# Finesse of an add-drop ring when light can turn around

An add-drop ring has a compact finesse formula. One of its premises is that light sent clockwise around the ring stays clockwise. This guide locates that premise in the derivation, removes it, and finds the first correction. Pause at each **Predict** and commit to an answer before reading on.

## 1. The result and its conventions

Bus 1 feeds the ring and bus 2 is the drop bus. Fields vary as $e^{-i\omega t}$. Each coupler is lossless, passes the amplitude $t_j$ and crosses the amplitude $i\kappa_j$, with $t_j^2+\kappa_j^2=1$. The waveguide multiplies the field by $a e^{i\varphi}$ in one round trip. Define

$$x=t_1t_2a,\qquad 0<x<1,\qquad z=xe^{i\varphi}.$$

The quantities $t_j$ and $a$ are taken as independent of frequency, and $\varphi$ as linear in frequency. The finesse $F$ is the resonance spacing divided by the full width at half maximum, so both can be measured in $\varphi$. The spacing is $2\pi$.

Let the arc from bus 1 to bus 2 contribute an amplitude factor $p$ of constant modulus. Light reaches the drop port after zero, one, two or more extra round trips, and each one multiplies the field by $z$:

$$E_{\rm drop}=-\kappa_1\kappa_2\,p\,(1+z+z^2+\dots)=-\frac{\kappa_1\kappa_2\,p}{1-z}$$

for unit input. The line shape is therefore $1/|1-z|^2$, where

$$|1-z|^2=(1-x)^2+4x\sin^2\frac{\varphi}{2}.$$

**Predict.** At which phase has the drop power fallen to half its peak?

The peak lies at $\varphi=0$. Half the peak requires the denominator to double, so $4x\sin^2(\varphi/2)=(1-x)^2$. The half-maximum phase is

$$\varphi_0=2\arcsin\frac{1-x}{2\sqrt x}.$$

The full width is $2\varphi_0$, and

$$F_0=\frac{2\pi}{2\varphi_0}=\frac{\pi}{2\arcsin\dfrac{1-x}{2\sqrt x}}.$$

As $x\to1$ the arcsine approaches its argument, and $F_0$ approaches $\pi\sqrt x/(1-x)$. The arcsine is real if $1-x\le2\sqrt x$, which means $\sqrt x\ge\sqrt2-1$, or $x\ge3-2\sqrt2$. Below this value no half-maximum points exist. At this value the points of neighbouring resonances merge at $\varphi=\pi$, and $F_0=1$.

## 2. Where the assumption enters

Look again at the geometric series. Each round trip multiplies the field by a *number*, $z$. That is correct if the clockwise wave returns entirely as a clockwise wave. A defect on the waveguide wall that reflects light breaks this premise.

**Predict.** What kind of object must replace the number $z$?

There are now two amplitudes, one for each direction, so a round trip becomes a $2\times2$ matrix. Take a single, symmetric, lossless reflector of zero length, placed directly after bus 2 in the clockwise direction. Choose its reference planes so that it transmits the amplitude $\cos\theta$ and reflects $i\sin\theta$. Its power reflectance is

$$R=\sin^2\theta.$$

The bus ends return no light. Let $u$ be the clockwise and $v$ the counter-clockwise amplitude arriving at the reflector. Both directions pass the same couplers and the same waveguide, so both acquire the factor $z$ on their way around:

$$\begin{pmatrix}u\\v\end{pmatrix}=z\begin{pmatrix}\cos\theta&i\sin\theta\\i\sin\theta&\cos\theta\end{pmatrix}\begin{pmatrix}u\\v\end{pmatrix}+\begin{pmatrix}s\\0\end{pmatrix}.$$

Here $s$ is the light arriving for the first time from bus 1. Its modulus does not depend on $\varphi$. The drop field is $(i\kappa_2/t_2)\,u$, so the line shape is that of $|u/s|^2$.

The matrix has the eigenvectors $(1,\pm1)$ with eigenvalues $e^{\pm i\theta}$. The source $(s,0)$ contains both with equal weight, which gives

$$\frac us=\frac12\left[\frac1{1-ze^{i\theta}}+\frac1{1-ze^{-i\theta}}\right]=\frac{1-z\cos\theta}{(1-ze^{i\theta})(1-ze^{-i\theta})}.$$

The drop *amplitude* is the mean of two original amplitudes, shifted in phase by $\pm\theta$. Squaring the modulus gives the full line shape:

$$T(\varphi)=\frac{(1-x\cos\theta)^2+4x\cos\theta\,\sin^2\frac{\varphi}{2}}{\left[(1-x)^2+4x\sin^2\frac{\varphi+\theta}{2}\right]\left[(1-x)^2+4x\sin^2\frac{\varphi-\theta}{2}\right]}.$$

Setting $\theta=0$ recovers $1/|1-z|^2$.

## 3. Is there still one peak?

Two shifted resonances can appear as two peaks. A full width at half maximum measured about $\varphi=0$ needs a single one, so this must be settled first.

Write $C=\cos\varphi$ and $\tau=\cos\theta$. Then $T=N/D$ with

$$N=1+x^2\tau^2-2x\tau C,$$

$$D=(1+x^2)^2-4x(1+x^2)\tau C+4x^2(C^2-1+\tau^2).$$

The sign of $dT/dC$ is the sign of $W=N'D-ND'$, where primes denote derivatives with respect to $C$. Because $N''=0$ and $D''=8x^2$,

$$\frac{dW}{dC}=-ND''=-8x^2N<0.$$

So $W$ is smallest at $C=1$. If it is positive there, $T$ rises with $C$ throughout, and each period has one maximum, at $\varphi=0$, and one minimum, at $\varphi=\pi$. Evaluating $W$ at $C=1$ and dividing by $2x$ gives the criterion

$$B=\tau(1+8x^2-x^4)-4x-4x^3\tau^2-2x^2(1-x^2)\tau^3>0.$$

At $\theta=0$ it reads $(1-x)^4>0$, which holds.

**Predict.** For a narrow line, which quantity should $\theta$ be compared with?

The natural candidate is $1-x$, the half-width in that limit. Put $\theta^2=\varepsilon(1-x)^2$ and let $x\to1$ at fixed $\varepsilon$. Then

$$\frac{B}{(1-x)^4}\to1-4\varepsilon-\varepsilon^2.$$

In this limit the peak divides once $\varepsilon$ exceeds $\sqrt5-2$. The reflector is thus judged against the linewidth, not against unity.

## 4. The first correction to the finesse

Hold $x$ fixed above $3-2\sqrt2$ and let $\theta$ be small. Write $f(\varphi)=1/(1-z)$. The mean of two oppositely shifted functions has no linear term:

$$\frac us=\frac{f(\varphi+\theta)+f(\varphi-\theta)}2=f+\frac{\theta^2}{2}f''+O(\theta^4).$$

Since $dz/d\varphi=iz$, two derivatives give

$$f''=-qf,\qquad q=\frac{z(1+z)}{(1-z)^2}.$$

The line shape to first order in $\theta^2$ is therefore

$$T(\varphi)=\frac{1-\theta^2\,\mathrm{Re}\,q(\varphi)}{|1-z|^2}.$$

**Predict.** The width can grow because the flank rises or because the peak sinks. Which effect is larger for a narrow line?

Two values of $q$ decide. At the peak, $z=x$ and

$$q(0)=\frac{x(1+x)}{(1-x)^2}.$$

At the old half-maximum point, use $f$ itself as the variable. Substituting $z=1-1/f$ turns $q$ into

$$q=(f-1)(2f-1)=2f^2-3f+1.$$

At $\varphi_0$ we know $|f|^2=1/[2(1-x)^2]$. The half-maximum condition also gives $2x\cos\varphi_0=-1+4x-x^2$. Hence

$$\mathrm{Re}\,f=\frac{1-x\cos\varphi_0}{2(1-x)^2}=\frac{3-x}{4(1-x)},$$

$$\mathrm{Re}\,f^2=2(\mathrm{Re}\,f)^2-|f|^2=\frac{5-x}{8(1-x)}.$$

Inserting both,

$$\mathrm{Re}\,q(\varphi_0)=\frac{(5-x)-3(3-x)+4(1-x)}{4(1-x)}=-\frac{x}{2(1-x)}.$$

The sign is negative, so the flank rises at this point while the peak sinks.

Now let the half-maximum point move to $\varphi_0+\delta$. The logarithmic slope of the old line there is

$$\left.\frac{d}{d\varphi}\ln\frac1{|1-z|^2}\right|_{\varphi_0}=-\frac{x\sin\varphi_0}{(1-x)^2}.$$

The new point must again lie at half the *new* peak. To first order this requires

$$\frac{x\sin\varphi_0}{(1-x)^2}\,\delta=\theta^2\left[q(0)-\mathrm{Re}\,q(\varphi_0)\right].$$

Inserting the two values gives

$$\delta=\frac{\theta^2}{\sin\varphi_0}\left[(1+x)+\frac{1-x}{2}\right]=\frac{(3+x)\,\theta^2}{2\sin\varphi_0}.$$

The first term in the bracket comes from the sinking peak, the second from the rising flank. The peak's share of the broadening is $2(1+x)/(3+x)$, which tends to 1 as $x\to1$. For a narrow line the sinking peak is the larger effect.

Since $F=\pi/(\varphi_0+\delta)$, the corrected finesse is

$$\boxed{F=F_0\left[1-\frac{(3+x)\,\theta^2}{2\varphi_0\sin\varphi_0}\right]+O(\theta^4)}$$

For small linewidth, $\varphi_0\sin\varphi_0$ approaches $(1-x)^2$, and the relative change approaches

$$\frac{F-F_0}{F_0}\to-\frac{2\theta^2}{(1-x)^2}.$$

Halving $1-x$ at fixed reflectance makes this relative loss four times as large.

## 5. The limit of existence moves too

The correction $\delta$ diverges when $\varphi_0\to\pi$, because $\sin\varphi_0$ vanishes there. The existence limit therefore needs its own expansion.

**Predict.** Does a weak reflector make half-maximum points easier or harder to obtain?

For small $\theta$ near this limit the criterion $B>0$ still holds, so the minimum is at $\varphi=\pi$. Half-maximum points exist if $T(\pi)\le T(0)/2$. In amplitudes, the limiting case is

$$\frac{1-x}{1+x}\left\{1+\frac{\theta^2}{2}\left[\frac{x(1+x)}{(1-x)^2}+\frac{x(1-x)}{(1+x)^2}\right]\right\}=\frac1{\sqrt2}.$$

The brace exceeds 1, so the prefactor must be smaller than before, and $x$ must be larger. The logarithmic derivative of the prefactor is $-2/(1-x^2)$. The shift of the limit is therefore

$$\frac{x\theta^2}{4}\left[\frac{(1+x)^2}{1-x}+\frac{(1-x)^2}{1+x}\right]_{x=3-2\sqrt2}.$$

At this $x$ the two terms are $4(\sqrt2-1)$ and $2-\sqrt2$, which add to $3\sqrt2-2$. The corrected limit is

$$x_{\min}=3-2\sqrt2+\frac{13\sqrt2-18}{4}\,\theta^2+O(\theta^4).$$

A weak reflector makes the points harder to obtain.

## 6. A silicon ring with weak coupling

Take a model silicon ring with 1 percent power coupling at both buses. The radius is assumed to be 10 µm and the power attenuation coefficient 0.5 cm⁻¹. With $\kappa_1^2=\kappa_2^2=K$, attenuation coefficient $\alpha$ and radius $r$,

$$x=(1-K)\,e^{-\alpha\pi r}.$$

The exponent is half of $\alpha$ times the circumference, because $x$ is an amplitude factor. This gives $x=$ 0.98845 and $1-x=$ 0.0116. The value lies above $3-2\sqrt2$, so half-maximum points exist without the reflector, and the original finesse is $F_0=$ 270.3.

**Predict.** Would a reflectance of a few parts per million matter in this ring?

Three assumed reflectances supply the answer. The column "full" solves $T(\varphi)=T(0)/2$ numerically with the line shape of section 2. The column "first order" uses the boxed formula.

| Reflectance $R$ | $\theta/(1-x)$ | $F$, first order | $F$, full | First-order loss of finesse (percent) |
|---|---|---|---|---|
| 10⁻⁶ | 0.0866 | 266.3 | 266.4 | 1.48 |
| 4 × 10⁻⁶ | 0.173 | 254.4 | 255.1 | 5.91 |
| 10⁻⁵ | 0.274 | 230.4 | 234.9 | 14.8 |

Take the middle row as the reference case. Its first correction lowers the finesse by 5.91 percent, while the full line shape gives a loss of 5.63 percent. In all three rows the first-order formula overstates the loss.

The plot below shows both versions of the finesse against $R$, with the coupling held at 1 percent, the radius at 10 µm and the attenuation coefficient at 0.5 cm⁻¹. The curves leave $F_0$ with the same slope, then the full result bends away above the first-order one, and the gap widens as the reflectance grows.

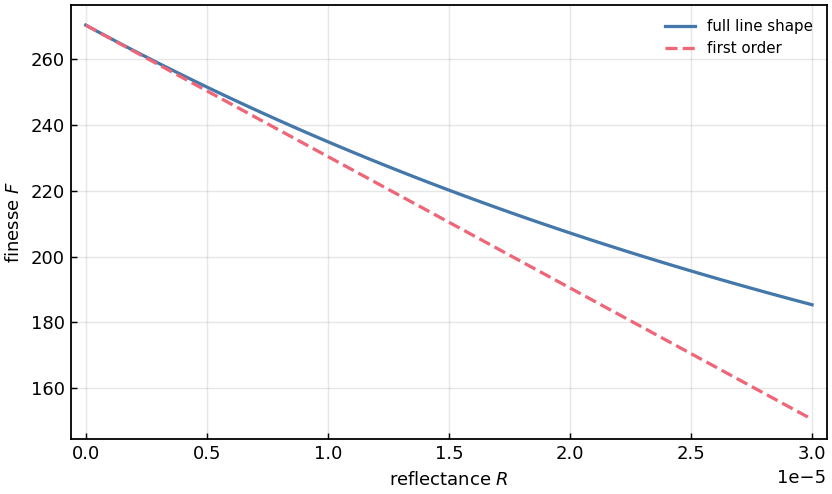

The criterion $B$ is positive in all three cases, so each line has one peak. For this $x$ it reaches zero at $R=$ 3.20 × 10⁻⁵. The sinking peak supplies 99.7 percent of the first-order broadening.

The shift of the existence limit in the middle case is 3.85 × 10⁻⁷. The same reflector that changes the finesse by several percent moves this limit by less than $10^{-6}$ in $x$.

## 7. Turn the result around

**Predict.** How small must the reflectance be if the first-order loss of finesse is to stay at 1 percent?

Call the permitted fractional loss $\eta$. The boxed formula gives

$$\theta^2=\frac{2\eta\,\varphi_0\sin\varphi_0}{3+x},\qquad R=\sin^2\theta.$$

For the model ring this is $R=$ 6.77 × 10⁻⁷. In the small-linewidth limit the condition becomes $R\to\eta(1-x)^2/2$, so the permitted reflectance falls with the square of the linewidth.